# Limits and scaling of the pH adsorption edge

## Model and conventions

A bath containing aluminium at total concentration $M$ is stirred with quartz powder that supplies surface sites at total concentration $S$. Both are amounts per volume of solution. A fraction $f$ of the metal binds to the powder, so that filtering leaves $(1-f)M$ in the bath. The curve of $f$ against pH is the adsorption edge. Its position $\mathrm{pH}_{50}$ is the pH at which $f=1/2$, and its width $W$ is the pH interval between $f=1/10$ and $f=9/10$.

The model rests on these premises:

- The system is in equilibrium at fixed temperature, the solution is ideal, and water has unit activity.
- The sites are identical and independent, each binds at most one metal ion, and binding involves no electrostatic work.
- No precipitate forms, and the metal and the sites take part in no reactions other than the three below.
- The pH is held at a set value, unless the contrary is stated.

We write $H=[\mathrm{H^+}]$ and $\mathrm{pH}=-\log_{10}(H/c^\circ)$, with $c^\circ=1$ mol/L. Adsorption releases a whole number $n\ge1$ of protons, one from the surface group SiOH and the rest from water:

$$\mathrm{SiOH}+\mathrm{Al^{3+}}+(n-1)\,\mathrm{H_2O}\rightleftharpoons \mathrm{SiOAl(OH)}_{n-1}^{(3-n)+}+n\,\mathrm{H^+}.$$

Two side reactions each release one proton: hydrolysis of the dissolved ion to $\mathrm{AlOH^{2+}}$, and ionisation of a free site to $\mathrm{SiO^-}$. The bound metal has concentration $fM$, and the law of mass action gives

$$K=\frac{fM\,H^n}{[\mathrm{SiOH}][\mathrm{Al^{3+}}]},\qquad K_h=\frac{[\mathrm{AlOH^{2+}}]\,H}{[\mathrm{Al^{3+}}]},\qquad K_a=\frac{[\mathrm{SiO^-}]\,H}{[\mathrm{SiOH}]}.$$

The balances for metal and sites are

$$(1-f)M=[\mathrm{Al^{3+}}]\left(1+\frac{K_h}{H}\right),\qquad S-fM=[\mathrm{SiOH}]\left(1+\frac{K_a}{H}\right).$$

Substituting them into the expression for $K$ yields

$$\frac{f}{1-f}=\frac{K\,(S-fM)}{H^n\,(1+K_h/H)(1+K_a/H)}.\tag{1}$$

## Dimensional analysis

The quantities $H$, $S$, $M$, $K_h$ and $K_a$ are concentrations, and $K$ is a concentration to the power $n-1$. Six quantities with one dimension form five independent dimensionless groups, by the Buckingham theorem. With the concentration scale $H_0=(KS)^{1/n}$ we choose

$$x=\frac{H}{H_0},\qquad \lambda=\frac{M}{S},\qquad \eta=\frac{K_h}{H_0},\qquad \sigma=\frac{K_a}{H_0},\qquad \mu=\frac{nM}{H_0}.$$

Here $\lambda$ measures the loading, $\eta$ the hydrolysis, $\sigma$ the site ionisation and $\mu$ the acid that adsorption can release. Equation (1) becomes

$$x^n\left(1+\frac{\eta}{x}\right)\left(1+\frac{\sigma}{x}\right)=\frac{(1-f)(1-\lambda f)}{f}.\tag{2}$$

The right side falls monotonically from infinity to zero as $f$ runs from zero to $\min(1,1/\lambda)$, so each $x$ determines one physical $f$. The group $\mu$ is absent because the pH is held fixed. The pH follows from $x$ as $\mathrm{pH}=\mathrm{pH}_0-\log_{10}x$, where $\mathrm{pH}_0=-\log_{10}(H_0/c^\circ)$. Both $W$ and $\mathrm{pH}_{50}-\mathrm{pH}_0$ are therefore functions of $n$, $\lambda$, $\eta$ and $\sigma$.

Take the grains as spheres of diameter $d$ with $\Gamma$ sites per area, and let the dose $\phi$ be the volume of solid per volume of solution. A sphere has area $6/d$ per volume, so

$$S=\frac{6\phi\,\Gamma}{N_A d},\tag{3}$$

with $N_A$ the Avogadro constant. Dose and grain size enter through $\phi/d$. The loading scales as $d/\phi$, while $\eta$, $\sigma$ and $\mu$ scale as $(d/\phi)^{1/n}$. All four vanish as $S$ grows at fixed $M$ and fixed equilibrium constants.

## The trace edge

For $\lambda=\eta=\sigma=0$, equation (2) reduces to

$$\frac{f}{1-f}=\frac{KS}{H^n},\qquad f=\frac{1}{1+x^n}.$$

The fraction $f$ is reached at $\mathrm{pH}_0+\frac1n\log_{10}[f/(1-f)]$. The odds $f/(1-f)$ equal 1 at the midpoint, and $1/9$ and $9$ at the two ends of the edge. Hence

$$\mathrm{pH}_{50}=\mathrm{pH}_0=-\frac1n\log_{10}\frac{KS}{(c^\circ)^n},\qquad W=W_0=\frac{2\log_{10}9}{n}.\tag{4}$$

The width is 1.91/$n$ pH units, independent of $K$, $S$ and $M$, and the slope at the midpoint is $df/d\mathrm{pH}=n\ln10/4$. A tenfold increase of $\phi/d$ moves the edge down by $1/n$ pH units without changing its shape.

The two tails are geometric series:

$$f=x^{-n}-x^{-2n}+\dots\quad(x\gg1),\qquad 1-f=x^n-x^{2n}+\dots\quad(x\ll1).$$

They cross over at $x=1$. On the high-pH side, each further pH unit divides the residual fraction $1-f$ by $10^n$ to leading order.

## Loading

Keep $\eta=\sigma=0$ and let $\lambda$ be finite. Equation (2) gives $x^n=(1-f)(1-\lambda f)/f$, from which

$$\mathrm{pH}_{50}=\mathrm{pH}_0-\frac1n\log_{10}\left(1-\frac\lambda2\right),\qquad W=W_0+\frac1n\log_{10}\frac{1-\lambda/10}{1-9\lambda/10}.\tag{5}$$

The point $f=9/10$ exists for $\lambda<10/9$, and the midpoint for $\lambda<2$.

**Small loading.** Expanding the logarithms gives

$$\mathrm{pH}_{50}-\mathrm{pH}_0=\frac{\lambda}{2n\ln10}+O(\lambda^2),\qquad W-W_0=\frac{4\lambda}{5n\ln10}+O(\lambda^2).\tag{6}$$

Consumption of sites moves the edge to higher pH and broadens it. For any $\lambda<1$, letting $f\to1$ gives the tail $1-f\simeq x^n/(1-\lambda)$.

**Large loading.** For $\lambda>1$ the uptake saturates at $f=1/\lambda$. In terms of the site coverage $\theta=\lambda f$, equation (2) reads

$$\frac{\theta}{(1-\theta)(1-\theta/\lambda)}=\frac{KM}{H^n}.$$

This is the equation for $f$ with $S$ and $M$ interchanged, so that $\lambda$ becomes $1/\lambda$. By (6), half the sites are filled at

$$\mathrm{pH}=-\frac1n\log_{10}\frac{KM}{(c^\circ)^n}+\frac{1}{2n\lambda\ln10}+O(\lambda^{-2}),$$

and the coverage edge has width $W_0+4/(5n\lambda\ln10)+O(\lambda^{-2})$. To leading order the metal concentration now sets the position, and the dose sets the height of the edge.

**Crossover.** The two regimes meet at $\lambda=1$. The ratio inside the logarithm for $W$ in (5) increases with $\lambda$. Measured between one tenth and nine tenths of the limiting uptake, the width therefore rises up to $\lambda=1$ and, by the interchange symmetry, falls beyond it. At the maximum the ratio is 9, so $W=\tfrac32W_0$. There $(1-f)^2=fx^n$, and the tail $1-f\simeq x^{n/2}$ has half the exponent of the trace edge.

## Hydrolysis and site ionisation

Now set $\lambda=0$ and write $r=(1-f)/f$. Equation (2) becomes

$$x^{n-2}(x+\eta)(x+\sigma)=r.\tag{7}$$

Logarithmic differentiation defines an effective proton number,

$$n_{\mathrm{eff}}=-\frac{d\log_{10}r}{d\,\mathrm{pH}}=n-\frac{K_h}{H+K_h}-\frac{K_a}{H+K_a}.$$

The subtracted terms are the fractions of dissolved metal and of free sites that have already lost a proton. Each lowers $n_{\mathrm{eff}}$ by one as $H$ falls through the corresponding constant. Equation (7) is symmetric in $\eta$ and $\sigma$, so each result for hydrolysis also holds for site ionisation with $K_a$ in place of $K_h$.

**Small $\eta$ and $\sigma$.** Put $x=r^{1/n}+\delta$ in (7). The first-order terms give $\delta=-(\eta+\sigma)/n$, which raises the pH at given $f$ by $(\eta+\sigma)r^{-1/n}/(n\ln10)$. Taking $r=1$, $9$ and $1/9$ gives, to first order,

$$\mathrm{pH}_{50}-\mathrm{pH}_0\simeq\frac{\eta+\sigma}{n\ln10},\qquad W-W_0\simeq\frac{\eta+\sigma}{n\ln10}\left(9^{1/n}-9^{-1/n}\right).\tag{8}$$

**Large $\eta$.** Take $\sigma=0$ and $m=n-1\ge1$. Equation (7) can be written $x=x_1(1+x/\eta)^{-1/m}$, with $x_1=(r/\eta)^{1/m}$. One iteration gives $x\simeq x_1[1-x_1/(m\eta)]$, and thus

$$\mathrm{pH}_{50}\simeq-\frac1m\log_{10}\frac{KS}{K_h(c^\circ)^m}+\frac{\eta^{-n/m}}{m\ln10},$$

$$W\simeq\frac{2\log_{10}9}{m}-\frac{\eta^{-n/m}}{m\ln10}\left(9^{1/m}-9^{-1/m}\right).$$

The leading terms describe a trace edge for $\mathrm{AlOH^{2+}}$, which binds with constant $K/K_h$ and releases $n-1$ protons. For $n=1$, equation (7) gives instead $f=1/(1+x+\eta)$. The uptake then saturates at $1/(1+\eta)$, and there is no midpoint for $\eta\ge1$.

**Crossover.** We place the crossover where the midpoint lies at $H=K_h$, so that $n_{\mathrm{eff}}=n-\tfrac12$ there. Setting $x=\eta$, $r=1$ and $\sigma=0$ in (7) gives

$$\eta=2^{-1/n},\qquad\text{or}\qquad S=\frac{2K_h^n}{K}.\tag{9}$$

## A bath without pH control

The group $\mu$ enters when the released protons stay in the bath. Take $\lambda=\eta=\sigma=0$, and let adsorption be the sole source of protons after the powder is added. An initial concentration $H_i>0$ then rises to $H=H_i+nfM$. With $x_i=H_i/H_0$,

$$x_i=r^{1/n}-\mu f.$$

For small $\mu$, the edge plotted against the initial pH has, to first order,

$$\mathrm{pH}_{50}-\mathrm{pH}_0\simeq\frac{\mu}{2\ln10},\qquad W-W_0\simeq\frac{\mu\left(9^{1+1/n}-9^{-1/n}\right)}{10\ln10}.\tag{10}$$

The uptake grows as $x_i$ falls, and at $x_i\to0$ it approaches a bound $f_*$ that obeys $\mu^nf_*^{\,n+1}=1-f_*$. For small $\mu$ this gives $1-f_*\simeq\mu^n$. For large $\mu$, put $y=\mu^{-n/(n+1)}$ and iterate $f_*=y(1-f_*)^{1/(n+1)}$ to obtain

$$f_*=y\left[1-\frac{y}{n+1}+O(y^2)\right].$$

The crossover lies at $\mu=2$, where $f_*=1/2$ for every $n$. Beyond it, the released acid keeps more than half of the metal in solution.

## Closed form for two protons

Return to fixed pH. For $n=2$, equation (2) is quadratic in $x$ with all parameters retained:

$$(x+\eta)(x+\sigma)=R,\qquad R=\frac{(1-f)(1-\lambda f)}{f}.$$

Its positive root, which exists for $R>\eta\sigma$, is

$$x=\tfrac12\left[\sqrt{(\eta-\sigma)^2+4R}-\eta-\sigma\right].\tag{11}$$

If $\sigma\ll\eta\ll1$, the high-pH tail has three regimes: $R\simeq x^2$ for $x\gg\eta$, $R\simeq\eta x$ for $\sigma\ll x\ll\eta$, and $R\simeq\eta\sigma$ for $x\ll\sigma$. The residual fraction thus levels off at a floor. For $\lambda<1$ and to first order in $\eta\sigma$, the floor is

$$1-f_\infty\simeq\frac{\eta\sigma}{1-\lambda}=\frac{K_hK_a}{K(S-M)}.\tag{12}$$

## Numbers for aluminium on quartz powder

Consider a bath with $M$ = 1 × 10⁻⁶ mol/L, treated with grains of diameter 1000 nm at a dose $\phi$ = 0.01. The compiled lattice constant of α-quartz is $a$ = 4.9137 Å (Sutter 2016). We assume 1 site per area $a^2$, which gives $\Gamma$ = 4.14 nm⁻². We also assume $n$ = 2, $K$ = 1 × 10⁻⁵ mol/L, $K_h$ = 1 × 10⁻⁵ mol/L and $K_a$ = 1 × 10⁻⁷ mol/L. The results below belong to this model with these assumed parameters.

Equation (3) gives $S$ = 4.13 × 10⁻⁴ mol/L, so $H_0$ = 6.42 × 10⁻⁵ mol/L. The groups are $\lambda$ = 0.00242, $\eta$ = 0.156, $\sigma$ = 0.00156 and $\mu$ = 0.0311. The trace edge (4) lies at $\mathrm{pH}_0$ = 4.192 and has width $W_0$ = 0.954.

First-order corrections add. Equations (6) and (8) together shift the midpoint by 0.0344 and widen the edge by 0.0915 pH units, with hydrolysis supplying the largest part of each. The closed form (11) gives $\mathrm{pH}_{50}$ = 4.227 and $W$ = 1.045, and both first-order corrections agree with it to within one percent. Without pH control, and with loading and side reactions switched off, (10) gives a midpoint shift of 0.00676 pH units.

Varying the dose at fixed grain size in (11) gives:

| $\phi$ | $\lambda$ | $\eta$ | $\mathrm{pH}_0$ | $\mathrm{pH}_{50}$ | $W$ |
|---|---|---|---|---|---|
| 0.0001 | 0.242 | 1.56 | 5.19 | 5.56 | 1.77 |
| 0.001 | 0.0242 | 0.492 | 4.69 | 4.80 | 1.23 |
| 0.01 | 0.00242 | 0.156 | 4.19 | 4.23 | 1.05 |
| 0.1 | 2.42 × 10⁻⁴ | 0.0492 | 3.69 | 3.70 | 0.98 |

The width falls toward $W_0$ as the dose rises. As the dose is lowered, the bath meets the hydrolysis crossover (9) first, at $\phi$ = 4.85 × 10⁻⁴, and the loading crossover $\lambda=1$ later, at $\phi$ = 2.42 × 10⁻⁵.

Purification depends on the high-pH tail. At $\phi$ = 0.01, a residual fraction of 0.01 requires pH 5.51 by (11), against 5.19 on the trace edge. A residual fraction of 0.001 requires pH 6.52, against 5.69. The gap widens because the side reactions lower $n_{\mathrm{eff}}$ as the pH rises. By (12) the residual fraction levels off at 2.43 × 10⁻⁴, which leaves 2.43 × 10⁻¹⁰ mol/L of aluminium in the bath. At fixed equilibrium constants and metal concentration, a lower floor requires a larger $\phi/d$.

The residual fraction follows the trace edge near the midpoint, then bends away and levels off at the floor (12), while the trace edge keeps falling. The figure shows this for $\phi$ = 0.01 and adds $1-f$ from (2) for $\phi$ = 0.001 and 0.1, all with $n$ = 2, $d$ = 1000 nm, $M$ = 1 × 10⁻⁶ mol/L and the equilibrium constants assumed above. Each tenfold increase of the dose moves the edge to lower pH and lowers the floor about tenfold.

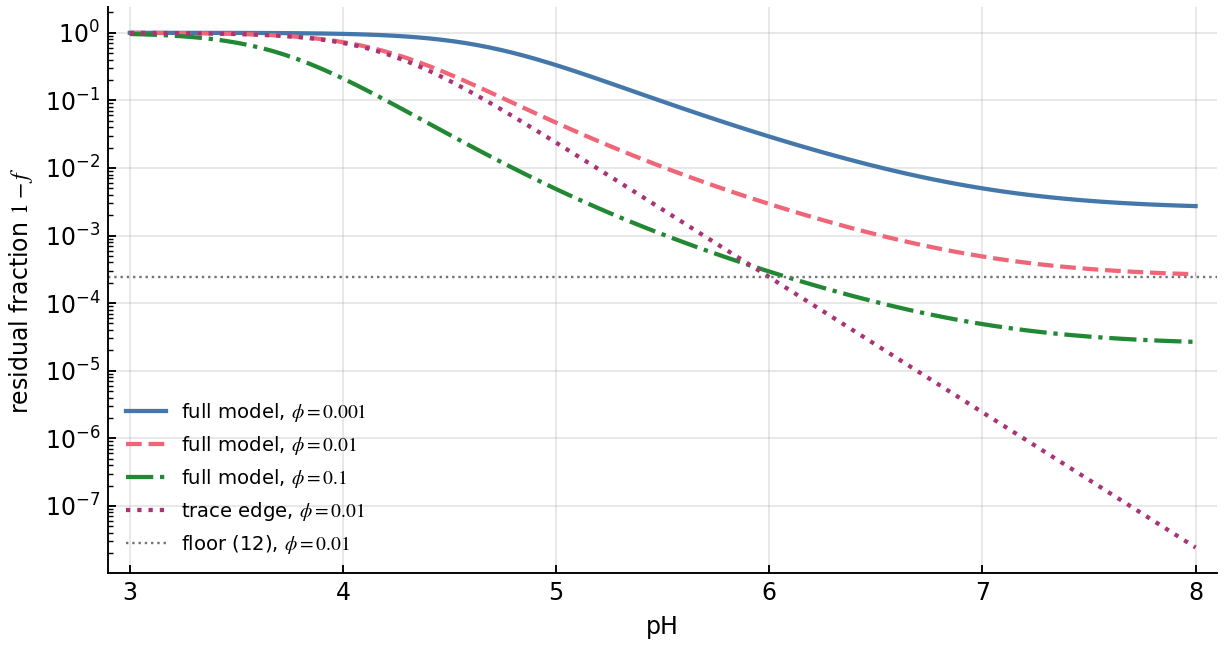

